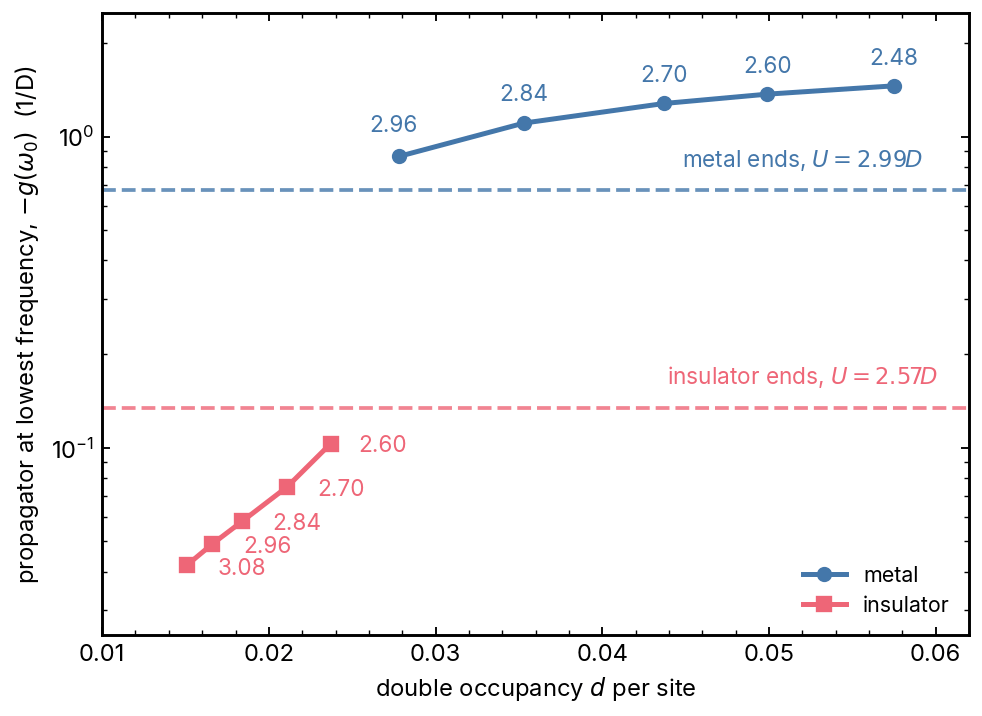

Double occupancy can be measured by counting doubly occupied sites, as is done with cold atoms in optical lattices. The propagator belongs to spectroscopy: at the lowest Matsubara frequency, $-g(\omega_0)$ weighs the one-particle spectrum most strongly within about $\hbar\omega_0=\pi k_BT$ of the Fermi level. How much of the difference in double occupancy between metal and insulator comes from this lowest frequency?

The curves are paramagnetic solutions of the half-filled Hubbard model on a Bethe lattice with infinitely many neighbours, from dynamical mean-field theory with an approximate, second-order form of the self-energy. The free band has half-width $D$, $U$ is the on-site repulsion, and $k_BT=0.02D$, so $\hbar\omega_0=0.063D$. The numbers beside the points are $U/D$.

**The link.** The interaction energy is a frequency sum over self-energy times propagator. On this lattice the self-energy can be eliminated. With $y_n=-g(\omega_n)$,

$$d=\frac14-\frac{2k_BT}{U}\sum_{n\ge0}\left(1-\hbar\omega_n y_n-\frac{D^2y_n^2}{4}\right).$$

Each term needs only a height like those on the vertical axis. A larger $y_n$ means a larger $d$.

**The readings.** Take the two points labelled 2.70. The blue one lies at $y_0=(1.30\pm0.05)/D$, which makes its bracket $0.50\pm0.04$. Read the salmon one too: its bracket is 0.99, and even a 10% error in that height would change it by less than 0.001. The lowest frequency therefore contributes

$$\Delta d_0=\frac{2\times0.02}{2.70}\,(0.99-0.50)=0.0073\pm0.0005$$

to the excess of double occupancy in the metal. The full excess is the horizontal distance between the same two points, $0.023\pm0.001$. The share is

$$\frac{\Delta d_0}{\Delta d}=0.32\pm0.03.$$

**What it means.** The heights differ by more than a factor of ten, yet the lowest frequency supplies only about a third of the horizontal distance. The rest comes from higher Matsubara frequencies, where the propagator samples a broader range of the spectrum. Double occupancy thus registers the low-energy contrast between the two solutions, but most of its change is collected elsewhere.

Repeat the reading for the pair labelled 2.96. The horizontal distance has shrunk to about half, but the share is still close to 0.3: the contribution of the lowest frequency shrinks nearly in step with the total.

The share belongs to this temperature. On cooling, the Matsubara frequencies crowd together and the prefactor $2k_BT/U$ falls, while the bracket stays bounded. A single frequency then contributes ever less, and the low-energy part of $d$ has to be gathered from many terms.